Simulation programs often treat a single atomic layer as a stack of copies separated by vacuum. In a polar layer, the copies disturb the longitudinal optical (LO) vibration, in which the atoms move along the in-plane wavevector $q$ and set up an electric field that stiffens the motion. The figure shows how much, for a model: infinitely thin sheets with round-number parameters, spaced $L$ apart and vibrating in phase.

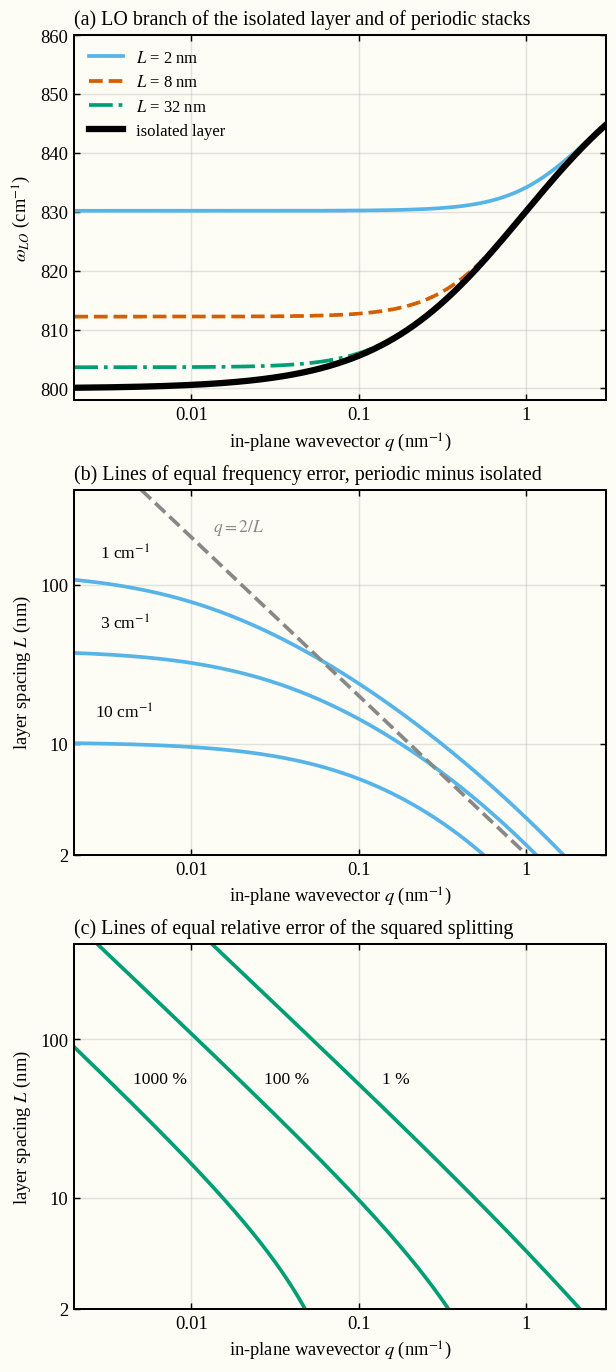

Three panels are stacked vertically. All have the same logarithmic horizontal axis, $q$ from 0.002 to 3 nm⁻¹.

**Panel (a)** plots LO frequency on a linear scale. A thick black curve, the isolated layer, rises from 800 cm⁻¹ at the left to about 845 at the right. Three thinner curves start as horizontal plateaus above it: light blue ($L=2$ nm) at 830, dashed orange (8 nm) at 812, dash-dotted green (32 nm) near 804. Each later bends upward and merges with the black curve, the widest spacing first.

**Panels (b) and (c)** have $L$ on a logarithmic vertical axis, from 2 to 400 nm. Their solid lines join points of equal error, and all fall to the right; above a line, the error is smaller.

In (b), blue lines mark frequency errors of 1, 3 and 10 cm⁻¹, from top to bottom. They flatten towards the left. A straight grey dashed line, $q=2/L$, descends more steeply and cuts the upper two.

In (c), green lines mark errors of 1000 %, 100 % and 1 %, from left to right, in the squared splitting $\omega_{LO}^2-\omega_{TO}^2$. Here $\omega_{TO}=800$ cm⁻¹ is the frequency of the transverse vibration, which the copies leave unchanged. These lines keep climbing to the left.

**What it means.** A copy's field fades with distance $d$ as $e^{-qd}$. At large $q$ the copies hardly matter. At small $q$ each layer's own field weakens in proportion to $q$, but the number of copies that contribute grows as $1/(qL)$. The two trends cancel, leaving a plateau. The grey line marks where this changeover is centred, not where the error becomes acceptable.

So is a 100 nm spacing enough at $q=0.01$ nm⁻¹? Gridlines cross at this point in both lower panels. In (b) it lies above the 1 cm⁻¹ line, so the frequency is good to better than 1 cm⁻¹. In (c) it lies just below the 100 % line, so the squared splitting is more than doubled. Both are true, because the isolated layer's LO frequency is itself only about 0.6 cm⁻¹ above 800 there.

The left-hand ends of the lines give the general rule. Since the blue lines level off, one finite spacing (about 121 nm for 1 cm⁻¹) keeps the frequency error within bounds at every $q$. No finite spacing does this for the relative error: as $q\to0$ the true splitting vanishes, while the plateau remains.